# Does half the width mean twice the dip?

**Claim:** "If the core hole lives twice as long, the resonance is half as wide, so the dip in $f'$ at an X-ray absorption threshold becomes twice as deep."

Here $f'$ is the shift in an atom's scattering strength, in electrons, caused by the binding of its electrons. The curves come from a damped-oscillator model with a threshold at 12 keV. One describes a single absorption line, the other a smooth edge made of a continuous range of oscillators. Other shells and fine structure are left out.

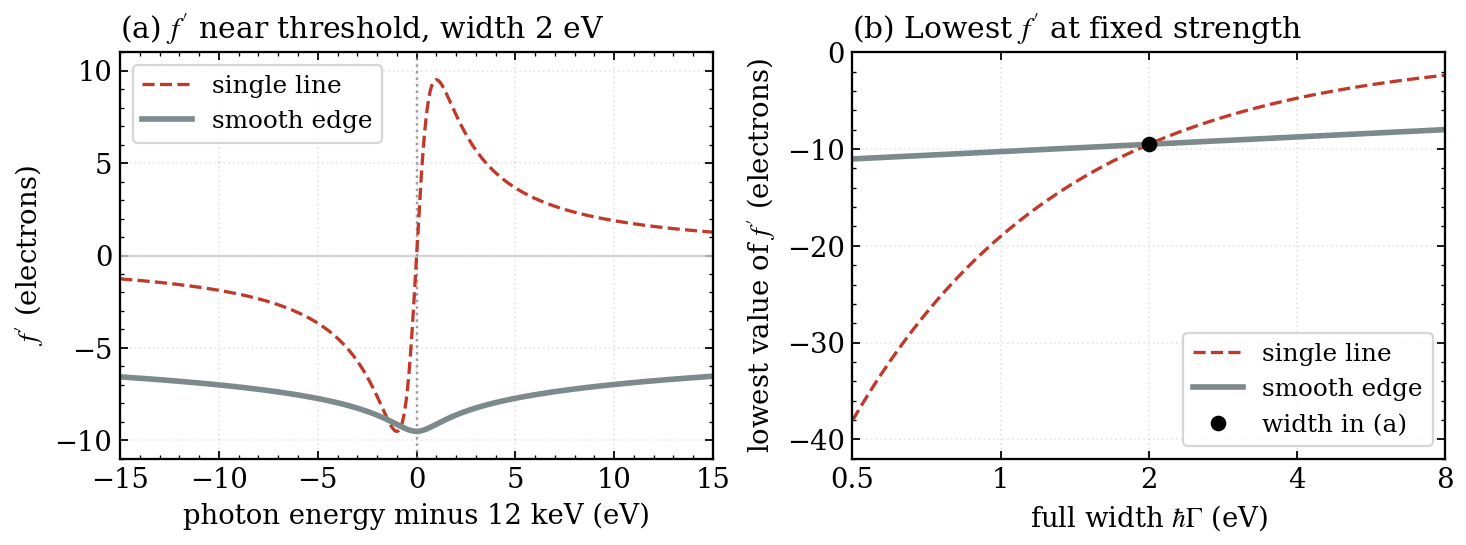

## Where the claim stops

In (b), start at the black dot and halve the width to 1 eV. The dashed curve obeys the claim; the grey one hardly notices. Across the whole panel, grey changes from about −11 to −8 electrons over four doublings of the width, or roughly 0.75 electrons per doubling.

A single line puts all its strength at one energy, so its peak response grows as 1/width. In an edge, narrowing sharpens only the oscillators within about one width of threshold, and their share of the strength shrinks with the width. Each halving therefore adds the same fixed amount, which makes the grey line straight on this logarithmic axis.

## A test that needs no change of width

A calculation can vary the width freely, but an experiment on one atom usually can't. Depth alone won't decide either: in (a) the line's strength was chosen to match the edge's dip, and 0.3% of the edge's strength was enough.

So measure $f'$ at two energies, 5 eV below and 5 eV above threshold, with a resolution much finer than 5 eV. Subtract the first value from the second. A background from other shells, nearly constant over 10 eV, drops out.

Do this subtraction on both curves in (a). Only one leaves a difference of several electrons. If a sample has a line on top of a smooth edge, their contributions add, and the difference measures almost purely the line.